Stress build-up and void nucleation time at the cathode of a model Sn–Ag joint on a Ni barrier

PROBLEM

A Sn–Ag solder joint of height L = 100 µm lies between two Ni barrier layers and is held at the uniform temperature T = 423.15 K (150 °C). It is free of stress until the time t = 0, when a uniform direct current density of magnitude j = 10⁴ A/cm² is switched on. The coordinate x runs along the joint. Electrons enter the solder at x = 0, the cathode, and leave it at x = L, the anode.

The solder is a model medium with the following assumed parameters, and all numerical results belong to this model:

magnitude of the effective charge number, Z* = 20
resistivity, ρ = 1.5 × 10⁻⁷ ohm·m
atomic volume, Ω = 2.7 × 10⁻²⁹ m³
effective atomic diffusivity at T, D = 10⁻¹⁶ m²/s
effective modulus of the confined solder, B = 20 GPa
tensile stress at which a void nucleates, σ_c = 30 MPa

The elementary charge is e = 1.602 × 10⁻¹⁹ C and the Boltzmann constant is k = 1.381 × 10⁻²³ J/K.

Use these premises.

1. Transport is one-dimensional. The solder is treated as one species of atom with constant D, Z*, ρ, Ω and B. The temperature is uniform, so the flux has no thermomigration term.
2. The electron wind exerts on each atom a force Z*eρj in the direction of electron flow.
3. Both barriers are blocking: no atom crosses either interface or is consumed there by a reaction.
4. The stress σ is hydrostatic and is counted positive in tension. Vacancies are in local equilibrium with it, and the chemical potential of an atom is μ = μ₀ − Ωσ, with μ₀ constant.
5. A change dc in the number c of atoms per unit volume changes the stress by dσ = −B dc/c, and there is no other mechanism of stress relaxation. The equations are taken to first order in σ/B, so that c = 1/Ω in their coefficients.
6. A void nucleates when the tension at some point first reaches σ_c.

Tasks

(a) Derive the equation for σ(x, t) and its boundary conditions. Evaluate the two constants that appear in them.
(b) Take the anode to be infinitely far away. Find σ(x, t), and evaluate the cathode stress at t₁ = 3600 s.
(c) Find the nucleation time in the same limit, its dependence on j, and its value at the given current density and at twice that value. Check the solution against the conservation of atoms.
(d) Bound the error in the cathode stress that comes from ignoring the anode.
(e) Find the current density below which the joint of height L forms no void. Compare the nucleation time of this joint with the result of (c) at 2 × 10⁴ A/cm², 10⁴ A/cm², 5 × 10³ A/cm² and 3.5 × 10³ A/cm².

SOLUTION

(a) The stress equation

Two forces act on an atom. The wind force Z*eρj points along +x, from cathode to anode. The gradient of the chemical potential adds the force −∂μ/∂x = Ω ∂σ/∂x, which points toward higher tension. By the Einstein relation the mobility is D/(kT). The atomic flux is the product of the density 1/Ω, the mobility and the total force:

J = [D/(ΩkT)] (Z*eρj + Ω ∂σ/∂x) = [D/(kT)] (G + ∂σ/∂x),   (1)

where

G = Z*eρj/Ω   (2)

is the wind force per unit volume. Conservation of atoms gives ∂c/∂t = −∂J/∂x, and premise 5 gives ∂σ/∂t = −BΩ ∂c/∂t. Hence ∂σ/∂t = BΩ ∂J/∂x: a region that loses atoms goes into tension. Since G does not depend on x, inserting (1) gives

∂σ/∂t = κ ∂²σ/∂x²,   with κ = DBΩ/(kT).   (3)

The stress obeys a diffusion equation with diffusivity κ. The current enters through the boundary conditions. At a blocking barrier J = 0, so by (1)

∂σ/∂x = −G at x = 0 and at x = L,   (4)

and the initial condition is σ(x, 0) = 0.

In SI units j = 1.00 × 10⁸ A/m². The magnitude of the electric field and the wind force are

ρj = (1.5 × 10⁻⁷ ohm·m)(1.00 × 10⁸ A/m²) = 15 V/m,

Z*eρj = 20 × (1.602 × 10⁻¹⁹ C)(15 V/m) = 4.81 × 10⁻¹⁷ N.

Therefore

G = (4.81 × 10⁻¹⁷ N)/(2.7 × 10⁻²⁹ m³) = 1.78 × 10¹² Pa/m = 1.78 MPa/µm.

The thermal energy is kT = 5.84 × 10⁻²¹ J. With 1 Pa·m³ = 1 J, the ratio BΩ/(kT) is the pure number

(2.00 × 10¹⁰ Pa)(2.7 × 10⁻²⁹ m³)/(5.84 × 10⁻²¹ J) = 92.4,

and so

κ = 92.4 × (10⁻¹⁶ m²/s) = 9.24 × 10⁻¹⁵ m²/s.

The expansion parameter of premise 5 at the threshold is σ_c/B = 0.00150.

(b) Stress near a single blocking cathode

Let the solder fill x > 0, with the stress vanishing as x → ∞. Define u = −∂σ/∂x. Differentiating (3) with respect to x shows that u obeys the same diffusion equation. Its conditions are u = G at x = 0, u = 0 at t = 0, and u → 0 as x → ∞. These contain no length, so we put

u = G f(η),   η = x/(2√(κt)).

Then ∂u/∂t = −Gηf′/(2t) and κ ∂²u/∂x² = Gf″/(4t), and the diffusion equation becomes

f″ + 2ηf′ = 0.

One integration gives f′ proportional to exp(−η²). A second, with f(0) = 1 and f(∞) = 0, gives f = erfc η, the complementary error function. Thus

∂σ/∂x = −G erfc η.   (5)

We integrate (5) inward from infinity, using dx = 2√(κt) dη, and write σ_∞ for the stress in this half-space:

σ_∞(x, t) = 2G√(κt) ierfc η.   (6)

Here ierfc η is the integral of erfc from η to ∞. Integration by parts gives

ierfc η = exp(−η²)/√π − η erfc η.

As a check, differentiation of (6) gives G√(κ/(πt)) exp(−η²) for both ∂σ_∞/∂t and κ ∂²σ_∞/∂x², so (3) is satisfied. Equation (5) gives the slope −G at x = 0, as (4) requires.

By (5) the stress falls with increasing x, so the tension is largest at the cathode. Since ierfc 0 = 1/√π, its value there is

σ_∞(0, t) = 2G√(κt/π).   (7)

The cathode tension grows as the square root of time: its slope is fixed at −G, while the depth of the stressed zone grows as √(κt).

At t₁ = 3600 s,

√(κt₁) = √[(9.24 × 10⁻¹⁵ m²/s)(3600 s)] = 5.77 µm,

σ_∞(0, t₁) = (2/√π)(1.78 MPa/µm)(5.77 µm) = 11.6 MPa.

This is below σ_c, so no void has formed at t₁.

(c) Nucleation time

The threshold is first reached at the cathode. Setting (7) equal to σ_c and squaring gives 4G²κt/π = σ_c², so the nucleation time is

t_n = πσ_c²/(4G²κ).   (8)

With G from (2) and κ from (3) this reads

t_n = πσ_c² ΩkT/[4DB (Z*eρj)²].   (9)

The current density enters through G, which is proportional to j, and κ does not contain it. At fixed temperature and fixed parameters t_n therefore scales as j⁻².

For the given data

G²κ = (1.78 × 10¹² Pa/m)² (9.24 × 10⁻¹⁵ m²/s) = 2.93 × 10¹⁰ Pa²/s,

t_n = π (3.00 × 10⁷ Pa)²/(4 × 2.93 × 10¹⁰ Pa²/s) = 2.41 × 10⁴ s = 6.70 h.

Doubling the current density to 2 × 10⁴ A/cm² at the same temperature divides this time by 4, giving 1.68 h.

The depth scale of the stressed zone at nucleation follows from (8):

ℓ = √(κt_n) = √π σ_c/(2G) = 14.9 µm.   (10)

It does not depend on D or B. At x = 2ℓ, where η = 1, equation (6) gives a stress of 0.0891 times the cathode value.

To check the conservation of atoms, insert (5) into (1):

J = J₀ erf η,   J₀ = DG/(kT) = 3.05 × 10¹⁶ m⁻² s⁻¹.

The flux vanishes at the barrier and tends to J₀ far from it. In a time t the cathode region thus loses J₀t atoms per unit area. By premise 5 the local deficit of atoms per unit volume is σ/(BΩ), so the same loss must equal the integral of σ_∞/(BΩ) over x. The integral of ierfc η from 0 to ∞ is 1/4, and therefore

∫₀^∞ σ_∞ dx = 2G√(κt) × 2√(κt) × 1/4 = Gκt.

Division by BΩ gives Gκt/(BΩ) = DGt/(kT) = J₀t, as required.

The drift velocity far from the barrier is v = ΩJ₀ = 8.23 × 10⁻¹³ m/s. The volume of atoms removed per unit area up to nucleation is then

vt_n = πσ_c²/(4GB) = 19.9 nm.

(d) Effect of the anode

The anode blocks the arriving atoms and goes into compression. Because (3) is linear, both conditions (4) can be met by adding half-space solutions of alternating sign, centred on the points x = mL. For 0 ≤ x ≤ L the stress in the finite joint is

σ_L(x, t) = Σ (−1)^m σ_∞(|x − mL|, t),   (11)

where m runs over all integers. Each term satisfies (3) inside the joint and vanishes at t = 0. At x = 0 the term m = 0 has the slope −G, and the slopes of the terms m and −m cancel in pairs. At x = L the term m = 1 has the slope −G, and the slopes of the terms m and 2 − m cancel in pairs. Both conditions (4) hold.

At the cathode, with λ = L/(2√(κt)), equation (11) becomes

σ_L(0, t) = 2G√(κt/π) [1 − 2√π (ierfc λ − ierfc 2λ + ierfc 3λ − …)].

The function ierfc is positive and decreases to zero. By the Leibniz rule for alternating series, the sum in round brackets lies between 0 and ierfc λ. Hence

(1 − ε) σ_∞(0, t) < σ_L(0, t) < σ_∞(0, t),   with ε = 2√π ierfc λ.   (12)

The anode lowers the cathode tension, so (8) is a lower bound on the nucleation time of the finite joint. The bound ε grows with t, so its value at t_n covers all earlier times as well. At t_n, by (10),

λ = L/(2ℓ) = (100 µm)/(2 × 14.9 µm) = 3.35,

ε = 1.1 × 10⁻⁶.

At the given current density, the square-root law (7) gives the cathode stress of the finite joint to within this fraction up to the time t_n.

(e) Threshold current density and range of the j⁻² law

In the steady state the flux is uniform, and it is zero at the barriers, so ∂σ/∂x = −G throughout. The number of atoms in the joint is conserved, so the mean stress stays zero. These two conditions give the steady profile G(L/2 − x).

The difference between σ_L and this profile obeys (3), has zero slope at both ends, and starts from −G(L/2 − x). It can be expanded in the functions cos(pπx/L), each of which decays as exp(−p²π²τ), where τ = κt/L². The cosine coefficients of L/2 − x are

(2/L) ∫₀^L (L/2 − x) cos(pπx/L) dx = 4L/(p²π²) for odd p,

and zero for even p. At the cathode this gives

σ_L(0, t) = (GL/2) [1 − (8/π²) Σ exp(−p²π²τ)/p²],   p = 1, 3, 5, …   (13)

Every term of the sum decreases with time, so the cathode tension rises monotonically toward GL/2. The cathode is also the point of largest tension in the finite joint: u = −∂σ/∂x starts from zero and equals G at both ends, so it is non-negative by the maximum principle for the diffusion equation.

A void therefore forms in a finite time if GL/2 > σ_c, and none forms if GL/2 ≤ σ_c. Equality defines the threshold current density:

j_c = 2σ_cΩ/(Z*eρL).   (14)

For the given data GL/2 = 89.0 MPa. Since G is proportional to j,

j_c = j σ_c/(GL/2) = (10⁴ A/cm²)(30 MPa)/(89.0 MPa) = 3370 A/cm².

The corresponding product of current density and height is j_c L = 33.7 A/cm.

For j > j_c, setting (13) equal to σ_c gives the equation for the nucleation time t_L of the finite joint:

1 − (8/π²) Σ exp(−p²π²κt_L/L²)/p² = j_c/j,   p = 1, 3, 5, …   (15)

In the same variables (8) reads

t_n = (π/16)(L²/κ)(j_c/j)²,   with L²/κ = 301 h.   (16)

Solving (15) numerically and evaluating (16) gives:

j (A/cm²) | j/j_c | t_n (h) | t_L (h) | t_L/t_n
2 × 10⁴ | 5.93 | 1.68 | 1.68 | 1.000
10⁴ | 2.97 | 6.70 | 6.70 | 1.000
5 × 10³ | 1.48 | 26.8 | 27.7 | 1.035
3.5 × 10³ | 1.04 | 54.7 | 94.0 | 1.717

In the first two rows the two times agree to the figures shown, and halving j multiplies the time by 4. In the last two rows t_L exceeds t_n by a margin that widens as j approaches j_c. As j falls to j_c, the sum in (15) must tend to zero, so t_L grows without bound, whereas (16) tends to the finite value πL²/(16κ) = 59.0 h.

The two results coincide at high current densities and separate near the threshold in the logarithmic plot of j against the nucleation time, drawn for L = 100 µm and T = 423.15 K. The j⁻² law (16) is a straight line that crosses j_c at 59.0 h. The curve (15) of the finite joint instead levels off toward j_c = 3370 A/cm², below which no void forms however long the current flows.

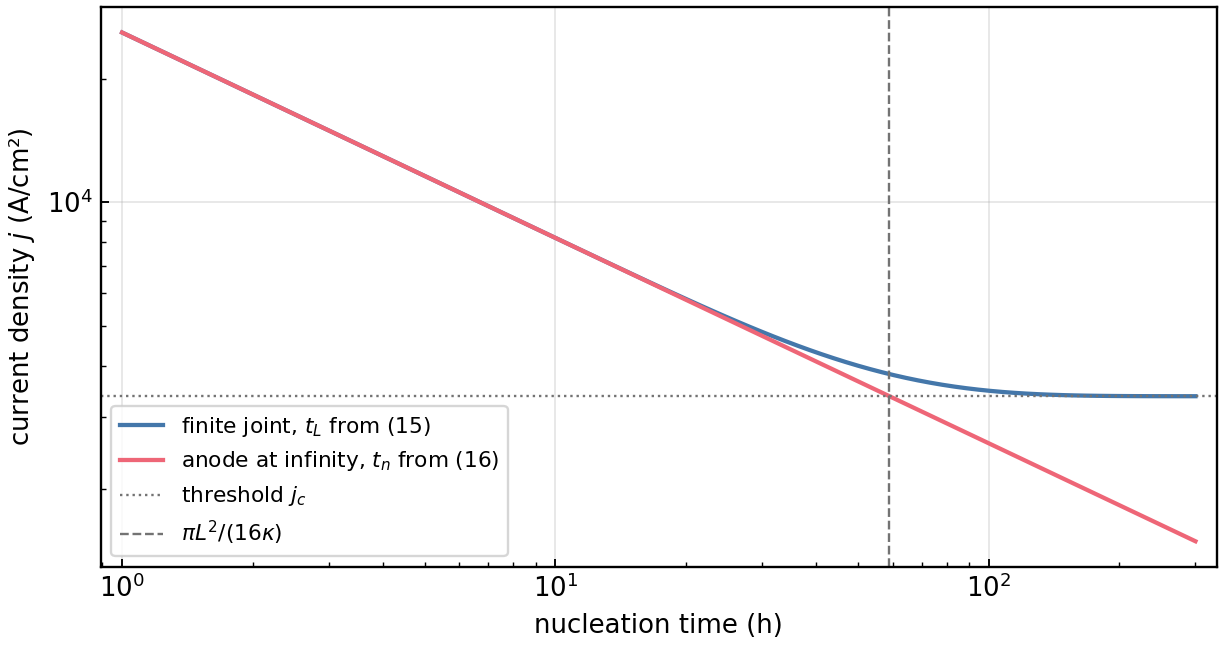

The range of the square-root law follows from (12). By (10) and (14), λ = (2/√π)(j/j_c) at t = t_n. The bound ε equals 1 % at λ = 1.77, which corresponds to j = 1.57 j_c. Under premises 1 to 6, equation (7) thus gives the cathode tension to within 1 % up to the time t_n for all current densities above 5280 A/cm². The given current density lies in this range, and the model joint nucleates a void at its cathode after 6.70 h.